## Helicon modes of a uniform plasma column

### Problem

An oxygen plasma fills a metal cylinder of inner radius $R$ = 3 cm. A uniform static magnetic field $B_0$ = 20 mT points along the axis $+z$, and an antenna driven at $f$ = 27.12 MHz excites a wave that travels along $+z$. The antenna fixes the axial wavelength at $\lambda_z$ = 20 cm, except in part (d). The positive ions are O$_2^+$ with a mass of 32 amu.

The model has these premises:

- The electron density $n$ is uniform up to the wall, and the column is long enough for a single axial wavenumber $k_z$.
- The wave amplitude is small, so the equations are linear in the wave fields.
- Electron inertia, electron pressure and collisions are left out.
- The ions are at rest, and the displacement current is left out.

Find:

(a) the relation between $n$, $\omega$, $B_0$ and the wavenumbers, and the condition that the wall imposes;

(b) the electron density at which the lowest radial mode with $m=0$ fits the cylinder;

(c) the same for $m=+1$ and $m=-1$;

(d) the axial wavelength of the lowest $m=+1$ mode if the electron density is instead 3 × 10¹⁸ m$^{-3}$, with $f$, $B_0$ and $R$ unchanged;

(e) the size of the ion current and of the displacement current relative to the electron current across $\mathbf B_0$, and the change in the bulk relation when electron inertia is restored.

### Conventions

SI units are used, and $e>0$ is the elementary charge. Every wave quantity is the real part of a complex amplitude times $\exp[i(m\theta+k_z z-\omega t)]$, with $\omega=2\pi f>0$, $k_z=2\pi/\lambda_z>0$ and integer $m$. At fixed $z$, a pattern with $m=+1$ turns towards increasing $\theta$, which is the right-handed sense about $\mathbf B_0$. The symbol $J_m$ is the Bessel function of the first kind, and $J_m'$ is its derivative with respect to its argument. The current density is the vector $\mathbf J$, with components $J_r,J_\theta,J_z$.

### Solution

#### (a) Bulk relation and wall condition

**From force balance to a field equation.** Without inertia, pressure and collisions, the force on the electrons vanishes: $\mathbf E+\mathbf v\times\mathbf B_0=0$. The ions are at rest, so $\mathbf J=-en\mathbf v$ and

$$\mathbf E=\frac{\mathbf J\times\mathbf B_0}{en}.$$

Two consequences follow at once. The axial electric field $E_z$ is zero, and $\mathbf J\cdot\mathbf E=0$, so the model contains no power absorption. It determines which waves fit the cylinder, but not how strongly they heat the plasma.

Faraday's law and Ampère's law read

$$\nabla\times\mathbf E=i\omega\mathbf B,\qquad \nabla\times\mathbf B=\mu_0\mathbf J .$$

The second gives $\nabla\cdot\mathbf J=0$. For uniform $\mathbf B_0$,

$$\nabla\times(\mathbf J\times\mathbf B_0)=(\mathbf B_0\cdot\nabla)\mathbf J-\mathbf B_0(\nabla\cdot\mathbf J)=ik_zB_0\,\mathbf J .$$

Insertion into Faraday's law yields $\omega\mathbf B=k_zB_0\mathbf J/(en)$. The current is therefore parallel to the wave magnetic field, and Ampère's law becomes

$$\nabla\times\mathbf B=k\,\mathbf B,\qquad \boxed{\,k\,k_z=\frac{e\mu_0 n\omega}{B_0}\,}$$

The right side has the unit C · (V s A$^{-1}$ m$^{-1}$) · m$^{-3}$ · s$^{-1}$ / (V s m$^{-2}$) = m$^{-2}$, as a product of two wavenumbers must. With the signs chosen above, $k>0$.

**Radial structure.** Taking the curl once more and using $\nabla\cdot\mathbf B=0$ gives $\nabla^2\mathbf B+k^2\mathbf B=0$. Its axial component is Bessel's equation. For $k>k_z$, the solution that is finite on the axis is

$$B_z=A\,J_m(k_\perp r),\qquad k_\perp^2=k^2-k_z^2,\quad k_\perp>0 .$$

The radial and azimuthal components of $\nabla\times\mathbf B=k\mathbf B$ are

$$\frac{im}{r}B_z-ik_zB_\theta=kB_r,\qquad ik_zB_r-\frac{dB_z}{dr}=kB_\theta .$$

Eliminating $B_\theta$ gives

$$\frac{k^2-k_z^2}{k}B_r=i\left(\frac{m}{r}B_z+\frac{k_z}{k}\frac{dB_z}{dr}\right),$$

and hence

$$B_r=\frac{iA}{k_\perp^2}\left[\frac{mk}{r}J_m(k_\perp r)+k_zk_\perp J_m'(k_\perp r)\right].$$

**Wall.** At a perfectly conducting wall, $E_\theta$ and $E_z$ vanish. The second condition already holds everywhere. Since $E_\theta=-J_rB_0/(en)$, the first requires $J_r(R)=0$. Because $\mathbf J=k\mathbf B/\mu_0$, this is the same as $B_r(R)=0$:

$$\boxed{\,m\,k\,J_m(k_\perp R)+k_z\,k_\perp R\,J_m'(k_\perp R)=0\,}$$

An insulating wall that admits no radial current at $R$ gives the same condition.

**Dimensionless form.** Let $x=k_\perp R$ and $b=k_zR$. Then $kR=\sqrt{x^2+b^2}$, and each root $x$ of the wall condition corresponds to the density

$$n=\frac{B_0}{e\mu_0\omega R^2}\;b\sqrt{x^2+b^2}.$$

The wall condition contains $x$, $b$ and $m$, but neither $B_0$ nor $\omega$. At fixed $R$, $k_z$ and mode, the density is thus proportional to $B_0/\omega$.

The data give $\omega$ = 1.70 × 10⁸ s$^{-1}$, $k_z$ = 31.4 m$^{-1}$ and $b$ = 0.942.

#### (b) The mode with $m=0$

The first term of the wall condition drops out. Since $J_0'=-J_1$, what remains is $J_1(k_\perp R)=0$. The lowest positive root is

$k_\perp R$ = 3.832,

whatever the value of $k_z$. Therefore $k_\perp$ = 128 m$^{-1}$ and $k=\sqrt{k_\perp^2+k_z^2}$ = 132 m$^{-1}$. The density follows from the bulk relation:

$$n=\frac{k\,k_z\,B_0}{e\mu_0\omega},$$

which gives $n$ = 2.41 × 10¹⁸ m$^{-3}$.

#### (c) The modes with $m=\pm1$

**Locating the lowest roots.** The identity $J_{-1}=-J_1$ means that the ratio $J_m'/J_m$ is the same for both signs of $m$. Define

$$u(x)=\frac{xJ_1'(x)}{J_1(x)},\qquad s(x)=\frac{k}{k_z}=\sqrt{1+\frac{x^2}{b^2}} .$$

Division of the wall condition by $k_zJ_m$ turns it into $g(x)=ms+u=0$. No root is lost by the division, because $J_1$ and $J_1'$ do not vanish together at positive $x$.

Bessel's equation gives $x\,u'=1-x^2-u^2$. At a root of $g$, $u^2=s^2$, and so

$$g'(x)=\frac{mx}{b^2s}-x-\frac{x}{b^2}=-x\left[1+\frac{1}{b^2}\left(1-\frac{m}{s}\right)\right]<0,$$

because $s>1$. Thus $g$ can cross zero only downwards, and it has at most one root between neighbouring zeros of $J_1$. The first two positive zeros of $J_1$ are 3.832 and 7.016.

- For $m=+1$, $g$ tends to 2 as $x\to0$ and to $-\infty$ as $x$ approaches the first zero from below. There is exactly one root in this first interval.
- For $m=-1$, the expansion $u=1-x^2/4+\dots$ gives $g=-x^2/4-x^2/(2b^2)+\dots$, which is negative for small $x$. A first crossing would have to go upwards, so the first interval has no root. In the second interval $g$ runs from $+\infty$ to $-\infty$, and the lowest root lies there.

**Numbers.** Numerical solution in these intervals, followed by the density formula, gives:

| $m$ | $k_\perp R$ | $k_\perp$ (m$^{-1}$) | $k$ (m$^{-1}$) | $n$ (m$^{-3}$) |
|---|---|---|---|---|
| $+1$ | 3.01 | 100 | 105 | 1.92 × 10¹⁸ |
| $0$ | 3.83 | 128 | 132 | 2.41 × 10¹⁸ |
| $-1$ | 4.53 | 151 | 154 | 2.83 × 10¹⁸ |

At the same axial wavelength, the $m=+1$ mode needs the lowest density of the three and the $m=-1$ mode the highest. The two senses of rotation are not equivalent, because the term $mkJ_m$ changes sign relative to $k_zk_\perp RJ_m'$ when $m$ does.

**Check of the roots.** The recurrences $2mJ_m(x)/x=J_{m-1}+J_{m+1}$ and $2J_m'=J_{m-1}-J_{m+1}$ turn the wall condition into

$$(k+k_z)J_{m-1}(k_\perp R)+(k-k_z)J_{m+1}(k_\perp R)=0 .$$

The tabulated roots for $m=\pm1$ satisfy this second form as well.

#### (d) Axial wavelength at a given density

Now $n$ is known, while $k_z$ and $k_\perp$ are both unknown. Collect the data in the dimensionless number

$$C=\frac{e\mu_0n\omega R^2}{B_0}=b\sqrt{x^2+b^2}=b^2s .$$

For $m=+1$ the wall condition is $s=w$, where

$$w(x)=-u(x)=1-\frac{xJ_0(x)}{J_1(x)} .$$

From $s^2=1+x^2/b^2$ it follows that $b^2=x^2/(w^2-1)$. Substitution into $C=b^2w$ leaves one equation for $x$:

$$C=\frac{x^2\,w(x)}{w(x)^2-1},\qquad w>1 .$$

In the first interval, $w>1$ requires $J_0(x)<0$. The root therefore lies between the first zero of $J_0$, 2.405, and the first positive zero of $J_1$, 3.832.

**One solution for each density.** With $x\,w'=x^2+w^2-1$, the logarithmic derivative is

$$\frac{x}{C}\frac{dC}{dx}=2-\frac{(x^2+w^2-1)(w^2+1)}{w(w^2-1)} .$$

The fraction exceeds 2, because $w^2+1>2w$ and $x^2+w^2-1>w^2-1$. Hence $C$ falls steadily, from infinity at the lower end of the interval to zero at the upper end, and each density belongs to exactly one $x$. As the density rises, $x$ and $w$ fall, so $b^2=C/w$ grows and the axial wavelength shortens.

**Numbers.** The stated density gives $C$ = 4.63. The root is $k_\perp R$ = 2.77, and there $w$ = 2.12. Then

$$k_zR=\frac{x}{\sqrt{w^2-1}},\qquad \lambda_z=\frac{2\pi R}{k_zR},$$

which give $k_zR$ = 1.48, $k_z$ = 49.2 m$^{-1}$ and $\lambda_z$ = 12.8 cm. This wavelength is shorter than the 20 cm of part (c), in accordance with the higher density.

The density falls with increasing axial wavelength for all three modes, and over the whole range shown $m=+1$ needs the lowest density and $m=-1$ the highest. The curves give the density at which the lowest radial mode of each $m$ fits the cylinder without electron inertia, with $R$ = 3 cm, $B_0$ = 20 mT and $f$ = 27.12 MHz held fixed. The horizontal line marks the density of part (d) and meets the $m=+1$ curve at $\lambda_z$ = 12.8 cm, while the vertical line marks the wavelength of parts (b) and (c).

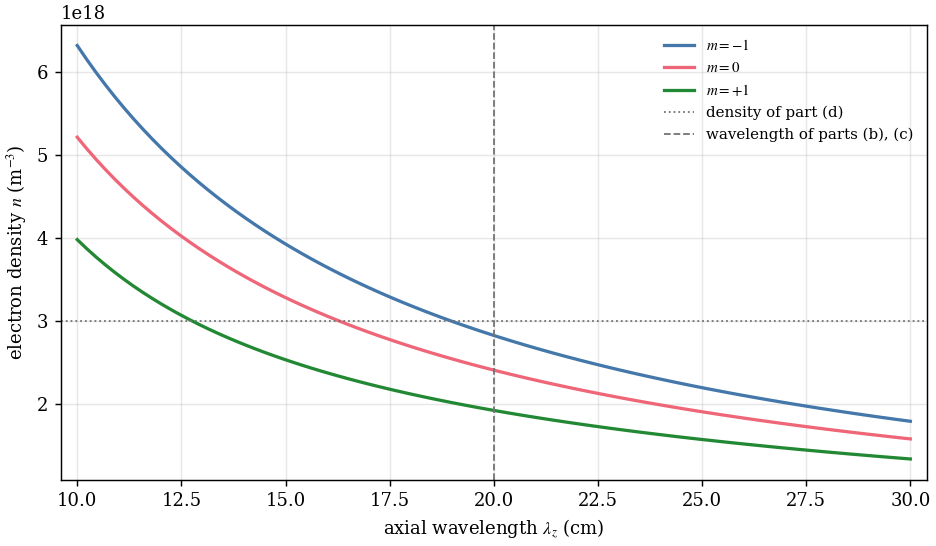

#### (e) Size of the omitted terms

**Ion current.** Let the O$_2^+$ density equal $n$, and let the ions respond to the electric force alone. Their equation of motion $-i\omega M\mathbf v_i=e\mathbf E$ gives $|\mathbf J_i|=e^2n|\mathbf E|/(M\omega)$. The electron current across $\mathbf B_0$ has magnitude $|\mathbf J_\perp|=en|\mathbf E|/B_0$. The ratio is

$$\frac{|\mathbf J_i|}{|\mathbf J_\perp|}=\frac{eB_0}{M\omega},$$

which equals 3.54 × 10⁻⁴.

**Displacement current.** In the same way,

$$\frac{\varepsilon_0\omega|\mathbf E|}{|\mathbf J_\perp|}=\frac{\varepsilon_0\omega B_0}{en}.$$

At the density found for $m=+1$ in part (c), this ratio is 9.79 × 10⁻⁵.

**Electron inertia.** With the inertial force restored, $-i\omega m_e\mathbf v=-e(\mathbf E+\mathbf v\times\mathbf B_0)$, and therefore

$$\mathbf E=\frac{\mathbf J\times\mathbf B_0}{en}-\frac{i\omega m_e}{e^2n}\mathbf J .$$

Take the curl for a field that still obeys $\nabla\times\mathbf B=k\mathbf B$, so that $\nabla\times\mathbf J=k^2\mathbf B/\mu_0$. Faraday's law then gives

$$\frac{e\mu_0n\omega}{B_0}=k\,k_z-\frac{\omega}{\omega_{ce}}k^2,\qquad \omega_{ce}=\frac{eB_0}{m_e}.$$

At prescribed $k$ and $k_z$, inertia lowers the density by the fraction

$$\frac{\Delta n}{n}=\frac{\omega}{\omega_{ce}}\frac{k}{k_z}.$$

Here $\omega/\omega_{ce}$ = 0.0484. For the wavenumbers of part (c), the reduction is 16.2 % for $m=+1$, 20.3 % for $m=0$ and 23.8 % for $m=-1$. The $m=+1$ density becomes 1.61 × 10¹⁸ m$^{-3}$ instead of 1.92 × 10¹⁸ m$^{-3}$.

This comparison concerns the bulk relation at fixed wavenumbers. Inertia also produces $E_z=-i\omega m_eJ_z/(e^2n)$, which a conducting wall must cancel. The single field used here cannot do so: its $J_z$ at the wall is proportional to $J_m(k_\perp R)$, which is nonzero at the roots found. A full treatment of the conducting wall with inertia therefore needs a further field component.

### Results

For $\lambda_z$ = 20 cm and without electron inertia, the lowest radial modes fit the cylinder at $n$ = 1.92 × 10¹⁸ m$^{-3}$ for $m=+1$, 2.41 × 10¹⁸ m$^{-3}$ for $m=0$ and 2.83 × 10¹⁸ m$^{-3}$ for $m=-1$. At a density of 3 × 10¹⁸ m$^{-3}$, the lowest $m=+1$ mode has an axial wavelength of 12.8 cm.